# Slope attenuation in matching an optical depth tool to a noisy reference

## The data and the question

An optical tool measures the depth of etched trenches and is to be matched to an atomic force microscope (AFM), which serves as the reference. On a wafer, each of $n$ trenches is read once by the optical tool, giving $y_i$, and twice by the AFM, giving $x_{i1}$ and $x_{i2}$. From the two AFM readings we form the mean and the half difference,

$$
x_i=\frac{x_{i1}+x_{i2}}{2},\qquad d_i=\frac{x_{i1}-x_{i2}}{2},
$$

and take $x_i$ as the reference value. A bar denotes the mean over the trenches. The sample covariance of any two quantities $p$ and $r$, and the mean square of the half differences, are

$$
S_{pr}=\frac{1}{n-1}\sum_{i=1}^{n}(p_i-\bar p)(r_i-\bar r),\qquad U=\frac1n\sum_{i=1}^{n}d_i^2 .
$$

The values in the table are made for the exercise and rounded as data are. Wafer A supplies the data for the inversion. Wafer B, measured with the same instruments and procedure, has a wider spread of depths and is held back for a test.

| Statistic | Wafer A | Wafer B |
|---|---|---|
| $n$ | 200 | 60 |
| $\bar x$ (nm) | 182.43 | not given |
| $\bar y$ (nm) | 184.91 | not given |
| $S_{xx}$ (nm²) | 11.27 | 68.42 |
| $S_{xy}$ (nm²) | 9.55 | 67.39 |
| $S_{yy}$ (nm²) | 10.61 | not given |
| $U$ (nm²) | 2.03 | not given |

Ordinary regression of $y$ on $x$ minimises $\sum_i(y_i-a_0-b_0x_i)^2$. Setting the derivatives with respect to $a_0$ and $b_0$ to zero gives

$$
b_0=\frac{S_{xy}}{S_{xx}},\qquad a_0=\bar y-b_0\bar x . \tag{1}
$$

For wafer A the slope is 0.847 and the intercept 30.3 nm. For wafer B the slope is 0.985. The problem is to infer the true slope and offset of the optical tool, the error variances of both instruments and the spread of the true depths, to attach an uncertainty to each, and to decide whether a single true slope accounts for both wafers.

## The model

Let $t_i$ be the true depth of trench $i$. The readings are modelled as

$$
x_{ij}=t_i+\delta_{ij}\quad(j=1,2),\qquad y_i=a+bt_i+\varepsilon_i . \tag{2}
$$

The AFM thus defines the depth scale: it has random errors but no offset or gain error, and the intercept $a$ and true slope $b$ of the optical tool are stated relative to it. We adopt three premises.

1. The depths $t_i$ on a wafer are independent draws from one distribution, with mean $\mu$ and variance $s^2>0$.
2. The errors $\delta_{i1}$, $\delta_{i2}$ and $\varepsilon_i$ have zero mean and are independent of one another, of the depths and of the errors at other trenches. Their distributions are the same at every trench. A single AFM reading has error variance $2u^2$, and an optical reading has error variance $v^2$.
3. The depths and the errors are Gaussian.

The reference value is $x_i=t_i+\delta_i$ with $\delta_i=(\delta_{i1}+\delta_{i2})/2$. Its error variance is $(2u^2+2u^2)/4=u^2$, so $u$ is the standard deviation of the error in the value that enters the regression.

The true depth cancels from the half difference, $d_i=(\delta_{i1}-\delta_{i2})/2$, which has zero mean and the same variance $u^2$. Its covariance with $\delta_i$ is $(2u^2-2u^2)/4=0$, and it shares no error with $y_i$. Jointly Gaussian variables that are uncorrelated are independent, so under premise 3 the statistic $U$ is independent of all the pairs $(x_i,y_i)$.

Wafer A has six unknowns: $a$, $b$, $\mu$, $s^2$, $u^2$ and $v^2$.

## The forward problem: what ordinary regression estimates

By premises 1 and 2, the means of the readings are $\mathrm E\,x=\mu$ and $\mathrm E\,y=a+b\mu$, and their second moments are

$$
\begin{aligned}
V&\equiv\operatorname{Var}x=s^2+u^2,\\
C&\equiv\operatorname{Cov}(x,y)=bs^2,\\
W&\equiv\operatorname{Var}y=b^2s^2+v^2 .
\end{aligned} \tag{3}
$$

The reference error adds to the variance of $x$ but contributes nothing to the covariance, because it is independent of $y$. By the law of large numbers, $S_{xx}\to V$ and $S_{xy}\to C$ in probability as $n\to\infty$. The slope (1) therefore converges to

$$
b_0\;\longrightarrow\;b\,\frac{s^2}{s^2+u^2}=b\lambda,\qquad \lambda\equiv\frac{s^2}{s^2+u^2}. \tag{4}
$$

This is the attenuation law. For $u>0$ the factor $\lambda$ lies between 0 and 1, so the slope is pulled toward zero. The optical error variance $v^2$ does not appear in it. Since $\lambda$ contains $s^2$, the same two instruments give different regression slopes on wafers with different spreads of depth.

Premise 3 extends the result to finite samples. Define the part of the true depth that is left after its linear dependence on the reference value is removed,

$$
\eta=t-\mu-\lambda(x-\mu)=(1-\lambda)(t-\mu)-\lambda\delta .
$$

Because $(1-\lambda)s^2=\lambda u^2$, its covariance with $x$ and its variance are

$$
\operatorname{Cov}(\eta,x)=(1-\lambda)s^2-\lambda u^2=0,\qquad
\operatorname{Var}\eta=(1-\lambda)^2s^2+\lambda^2u^2=\lambda u^2 .
$$

Being Gaussian, $\eta$ is independent of $x$. A trench whose reference value lies a distance $x-\mu$ from the mean thus has a true depth that lies, on average, a distance $\lambda(x-\mu)$ from it. Substituting $t=\mu+\lambda(x-\mu)+\eta$ into (2) gives

$$
y=a+b(1-\lambda)\mu+b\lambda x+\xi,\qquad \xi=b\eta+\varepsilon, \tag{5}
$$

where $\xi$ is independent of $x$ and has zero mean and variance

$$
w^2=v^2+b^2\lambda u^2 .
$$

Inserting (5) into (1), we find

$$
b_0-b\lambda=\frac{\sum_i(x_i-\bar x)\,\xi_i}{(n-1)S_{xx}} .
$$

With the $x_i$ held fixed, the right side is a linear combination of independent variables of zero mean. Hence

$$
\mathrm E(b_0\mid x_1,\dots,x_n)=b\lambda,\qquad
\operatorname{Var}(b_0\mid x_1,\dots,x_n)=\frac{w^2}{(n-1)S_{xx}} . \tag{6}
$$

For Gaussian variables the expected slope is therefore $b\lambda$ at every $n\ge3$. More trenches reduce the scatter about $b\lambda$ and leave the bias $-b(1-\lambda)$ unchanged.

The residual sum of squares divided by the number of degrees of freedom, $n-2$, estimates $w^2$. For wafer A this is $(n-1)(S_{yy}-b_0S_{xy})/(n-2)$ = 2.53 nm², and (6) gives $b_0$ a standard error of 0.034. The regression slope lies 4.5 standard errors below one. By (6), that comparison tests the hypothesis $b\lambda=1$, which differs from the hypothesis $b=1$ whenever $u>0$.

## What the pairs leave undetermined

Equation (5) is a straight line with independent Gaussian residuals of constant variance, whatever the value of $u$. The residuals of the regression therefore cannot reveal the attenuation. A Gaussian distribution of pairs $(x,y)$ is fixed by five numbers, two means and the three moments (3), while the model has six parameters. For any trial value of $u^2$, the choice

$$
s^2=V-u^2,\qquad b=\frac{C}{V-u^2},\qquad v^2=W-\frac{C^2}{V-u^2},\qquad a=\mathrm E\,y-b\mu \tag{7}
$$

reproduces all five numbers.

The variances must not be negative, and this restricts the family. The condition $v^2\ge0$ requires $u^2\le V-C^2/W$. For $C>0$ the slope in (7) increases with $u^2$, so the two ends of the allowed range give

$$
\frac{C}{V}\;\le\; b\;\le\;\frac{W}{C}. \tag{8}
$$

The lower end assigns all the scatter to the optical tool and is the limit of the regression of $y$ on $x$. The upper end assigns all of it to the AFM and is the reciprocal of the limiting slope of $x$ regressed on $y$.

With the sample moments of wafer A in place of $V$, $C$ and $W$, the variance $u^2$ may lie anywhere from zero to 2.67 nm², and $b$ anywhere from 0.847 to 1.111. The interval contains one. Since (8) is a relation between population moments, it does not shrink as trenches are added. A sixth number is needed to select one member of the family.

## The inversion

The repeated AFM readings supply that number, because $\mathrm E\,U=u^2$. We replace the population moments in (7) by the sample moments and mark estimates by a hat:

$$
\begin{aligned}
\hat u^2&=U, & \hat s^2&=S_{xx}-U, & \hat\mu&=\bar x,\\
\hat b&=\frac{S_{xy}}{S_{xx}-U}, & \hat v^2&=S_{yy}-\hat b\,S_{xy}, & \hat a&=\bar y-\hat b\,\bar x .
\end{aligned} \tag{9}
$$

The solution is admissible if $\hat s^2>0$ and $\hat v^2\ge0$, and the data of wafer A meet both conditions. Each sample moment converges to its population value, so each estimate in (9) converges to the corresponding parameter.

The reference error comes out as $\hat u$ = 1.42 nm and the spread of the true depths as $\hat s$ = 3.04 nm. The attenuation factor and the true slope are

$$
\hat\lambda=1-\frac{U}{S_{xx}}=0.820,\qquad \hat b=\frac{b_0}{\hat\lambda}=1.034.
$$

The intercept changes from the regression value of 30.3 nm to $\hat a$ = -3.6 nm. The difference is the term $b(1-\lambda)\mu$ of (5), evaluated at the estimates: both lines pass through $(\bar x,\bar y)$, so a change of slope moves the intercept at zero depth.

## How errors in the data carry through

Write $\Delta$ for the deviation of a statistic or an estimate from its population value. We expand (9) to first order in these deviations, whose sampling parts are of order $n^{-1/2}$. A standard uncertainty $\sigma$ will mean the standard deviation of the linearised estimate, evaluated at the inferred parameters.

### Sensitivity of the slope

Differentiating $\hat b$ in (9) gives

$$
\Delta\hat b=\frac{\Delta S_{xy}-b\,\Delta S_{xx}+b\,\Delta U}{s^2}. \tag{10}
$$

The tabulated moments are rounded to steps of 0.01 nm², so rounding changes each by at most half a step. By (10) it changes the slope by at most half a step times $(1+2|b|)/s^2$, which is 0.0017.

The sampling errors of $S_{xy}$ and $S_{xx}$ are correlated, since both are built from the same $x_i$. They can be gathered into one term by introducing the deviation from the true line,

$$
r=y-a-bx=\varepsilon-b\delta,
$$

for which

$$
q^2\equiv\operatorname{Var}r=v^2+b^2u^2,\qquad \operatorname{Cov}(x,r)=-bu^2 .
$$

The sample covariance is linear in each argument and ignores constants, so $S_{xy}-bS_{xx}=S_{xr}$. Equation (10) becomes

$$
\Delta\hat b=\frac{\Delta S_{xr}+b\,\Delta U}{s^2}, \tag{11}
$$

and its two terms are independent.

### Variances of the sample moments

For $n$ independent Gaussian pairs $(p_i,r_i)$, make an orthogonal transformation of the trench index whose first row is proportional to $(1,\dots,1)$. The first transformed pair carries the sample means. The other $n-1$ pairs are independent of it and of one another, have zero mean and keep the original covariances, and $(n-1)S_{pr}$ is the sum of their products. The sample means are thus independent of the sample covariances.

For one Gaussian pair of zero mean, Isserlis' theorem gives $\mathrm E(p^2r^2)=\operatorname{Var}p\,\operatorname{Var}r+2\operatorname{Cov}(p,r)^2$. Subtracting the squared mean of the product and averaging over $n-1$ independent terms, we obtain

$$
\operatorname{Var}S_{pr}=\frac{\operatorname{Var}p\,\operatorname{Var}r+\operatorname{Cov}(p,r)^2}{n-1}. \tag{12}
$$

In particular, $\operatorname{Var}S_{xx}=2(s^2+u^2)^2/(n-1)$. The statistic $U$ is the mean of $n$ independent squares, each of variance $2u^4$, so $\operatorname{Var}U=2u^4/n$.

### Uncertainty of the slope

Applying these results to (11) gives

$$
\sigma_b^2=\frac{P+Q}{s^4},\qquad
P=\frac{Vq^2+b^2u^4}{n-1},\qquad
Q=\frac{2b^2u^4}{n}. \tag{13}
$$

Here $P$ comes from the sampling of the pairs and $Q$ from the estimation of the reference error. For wafer A, $q^2$ = 2.91 nm², $P$ = 0.187 nm⁴ and $Q$ = 0.044 nm⁴, so that

$$
\hat b=1.034\pm0.052.
$$

The corrected slope $\hat b$ is within one standard uncertainty of one. The rounding bound found above is less than a twentieth of this uncertainty.

To see why $\sigma_b$ exceeds the standard error of $b_0$, use the identity $Vq^2+b^2u^4=Vw^2+2b^2u^4$ to rewrite (13) as

$$
\sigma_b^2=\frac{1}{\lambda^2}\,\frac{w^2}{(n-1)V}
+2b^2\,\frac{u^4}{s^4}\left(\frac{1}{n-1}+\frac1n\right). \tag{14}
$$

The first term is the regression variance (6), with $V$ for $S_{xx}$, enlarged by the division by $\lambda$. The second is $b^2\operatorname{Var}\hat\lambda/\lambda^2$, as follows from $\Delta\hat\lambda=(1-\lambda)(\Delta S_{xx}/V-\Delta U/u^2)$ and $(1-\lambda)/\lambda=u^2/s^2$. The square roots of the two terms are 0.041 and 0.032. Dividing the regression slope and its standard error by $\hat\lambda$ would give the estimate $\hat b$ but omit the second contribution to its uncertainty.

### Uncertainty of the offset

The mean error of the optical tool at a true depth $T$ is $D(T)=a+(b-1)T$. Since $\bar y=a+b\bar x+\bar r$, its estimate from (9) deviates by

$$
\hat D(T)-D(T)=\bar r+(\hat b-b)(T-\bar x).
$$

To first order, $\bar x$ may be replaced by $\mu$ in the last term. The mean $\bar r$ has variance $q^2/n$ and is independent of $\hat b$, which depends on the sample covariances and $U$. Therefore

$$
\sigma_D^2(T)=\frac{q^2}{n}+(T-\mu)^2\sigma_b^2 . \tag{15}
$$

The offset is best determined at the mean depth, where it is $\bar y-\bar x$ = 2.48 nm with a standard uncertainty of 0.12 nm. The intercept is $a=D(0)$. Its uncertainty, 9.5 nm, is dominated by the slope error multiplied by the distance $\mu$ from the data to zero depth.

### Uncertainties of the variances

From (9), $\Delta\hat s^2=\Delta S_{xx}-\Delta U$. Differentiating $\hat v^2=S_{yy}-S_{xy}^2/(S_{xx}-U)$ gives

$$
\Delta\hat v^2=\Delta S_{yy}-2b\,\Delta S_{xy}+b^2\Delta S_{xx}-b^2\Delta U=\Delta S_{rr}-b^2\Delta U .
$$

Each deviation is a difference of two independent terms, so by (12)

$$
\sigma_{u^2}^2=\frac{2u^4}{n},\qquad
\sigma_{s^2}^2=\frac{2(s^2+u^2)^2}{n-1}+\frac{2u^4}{n},\qquad
\sigma_{v^2}^2=\frac{2q^4}{n-1}+\frac{2b^4u^4}{n}. \tag{16}
$$

With $\sigma_\mu^2=V/n$ for the mean depth, the solution for wafer A is complete.

| Parameter | Estimate | Standard uncertainty |
|---|---|---|
| True slope $b$ | 1.034 | 0.052 |
| Intercept $a$ (nm) | -3.6 | 9.5 |
| Mean depth $\mu$ (nm) | 182.43 | 0.24 |
| Depth variance $s^2$ (nm²) | 9.24 | 1.15 |
| Reference error variance $u^2$ (nm²) | 2.03 | 0.20 |
| Optical error variance $v^2$ (nm²) | 0.74 | 0.36 |

Of the three variances, $v^2$ has the largest relative uncertainty, 49%. It is the remainder $q^2-b^2u^2$ after the reference's share has been taken from the scatter about the true line, and that share is 75% of $q^2$.

## The test on the second wafer

Suppose that $a$, $b$, $u^2$ and $v^2$ are the same on wafer B, and that its depths and errors are independent of those on wafer A. Subscripts now distinguish the wafers, and $U$ remains the value from wafer A. Subtracting it from $S_{xx}$ of wafer B gives $\hat s_B^2$ = 66.4 nm² and $\hat\lambda_B$ = 0.970.

The corrected slope follows from (9) and its uncertainty from (13). We evaluate $P_B$ with the $n$ and $S_{xx}$ of wafer B and with $b$, $u^2$ and $q^2$ from wafer A, while $Q$ is unchanged. The result is

$$
\hat b_B=1.015\pm0.028.
$$

This is more precise than the slope from wafer A, although it rests on fewer trenches. Equation (13) accounts for the gain: as $s^2$ grows at fixed error variances, $\sigma_b^2$ approaches $q^2/[(n-1)s^2]$, so the uncertainty falls in inverse proportion to the spread of depths.

The two corrected slopes share the error of $U$. By (11), their difference is to first order

$$
\hat b_A-\hat b_B=\frac{\Delta S_{xr,A}}{s_A^2}-\frac{\Delta S_{xr,B}}{s_B^2}
+b\left(\frac1{s_A^2}-\frac1{s_B^2}\right)\Delta U .
$$

The three terms are independent, so the variance of the difference is

$$
\sigma_{A-B}^2=\frac{P_A}{s_A^4}+\frac{P_B}{s_B^4}+Q\left(\frac1{s_A^2}-\frac1{s_B^2}\right)^2 . \tag{17}
$$

The corrected slopes differ by 0.018, less than the standard uncertainty of 0.058 given by (17). The uncorrected slopes differ by 0.138. A single true slope, attenuated by the two different factors $\lambda$, is consistent with both wafers.

## An error common to both AFM readings

The inversion used the independence of the two AFM errors at a trench. To find how the result depends on this premise, add to both readings of trench $i$ the same error $\gamma_i$, with zero mean and variance $h^2$, independent from trench to trench and of all other variables.

This error cancels from $d_i$, so $U$ still converges to $u^2$. The covariance $C$ is also unchanged, but $S_{xx}$ now converges to $s^2+u^2+h^2$. The estimate (9) then has the limit

$$
\hat b\;\longrightarrow\; b\,\frac{s^2}{s^2+h^2}. \tag{18}
$$

The attenuation law thus applies again, to the part of the reference error that repetition does not reveal. If $h$ is known, the estimate that converges to $b$ is $S_{xy}/(S_{xx}-U-h^2)$. For an assumed $h$ = 0.5 nm, this raises the model's slope by 0.029 on wafer A and by 0.004 on wafer B. The uncertainties (13) to (17) hold for $h=0$ and do not include such a shift.

## Consequences for the matching

Under premises 1 to 3, the data of wafer A show an optical offset of 2.48 ± 0.12 nm at the mean depth and a corrected slope within one standard uncertainty of one. With the further supposition that $a$, $b$, $u^2$ and $v^2$ are the same on wafer B, the corrected slope of that wafer is also within one standard uncertainty of one.

If the optical readings were divided by the ordinary regression slope of a large sample, their true slope would become $b/(b\lambda)=1/\lambda$. A new regression on the same reference and the same population of depths would then return a slope of one, while the tool exaggerated true depth differences by the factor $1/\lambda$. For wafer A that factor is estimated as 1.22.

For ordinary regression to have a relative slope bias $1-\lambda$ no larger than a tolerance $f$, equation (4) requires

$$
s\;\ge\;u\sqrt{\frac{1-f}{f}} . \tag{19}
$$

With the inferred reference error and $f$ = 0.01, the true depths must have a standard deviation of at least 14.2 nm. The inferred spreads, 3.0 nm on wafer A and 8.1 nm on wafer B, are both below this value, so at that tolerance both regression slopes need the correction (9).

The attenuation law (4), from which (19) follows, is plotted against the spread $s$ with $b$ = 1.034 and $u$ = 1.42 nm held at the values from wafer A; the regression slope rises toward the true slope and comes within 1% of it at the vertical line, $s$ = 14.2 nm. The uncorrected slope of wafer A, at $s$ = 3.0 nm, lies on the curve by construction, while that of wafer B, at 8.1 nm, is a test and falls 0.018 below it. The correction raises the slope of wafer A much more than that of wafer B and reduces their difference from 0.138 to 0.018.

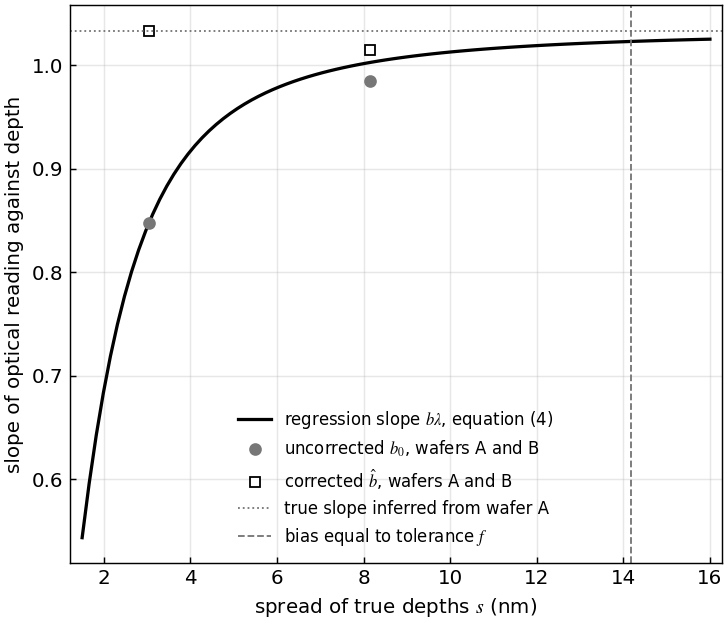

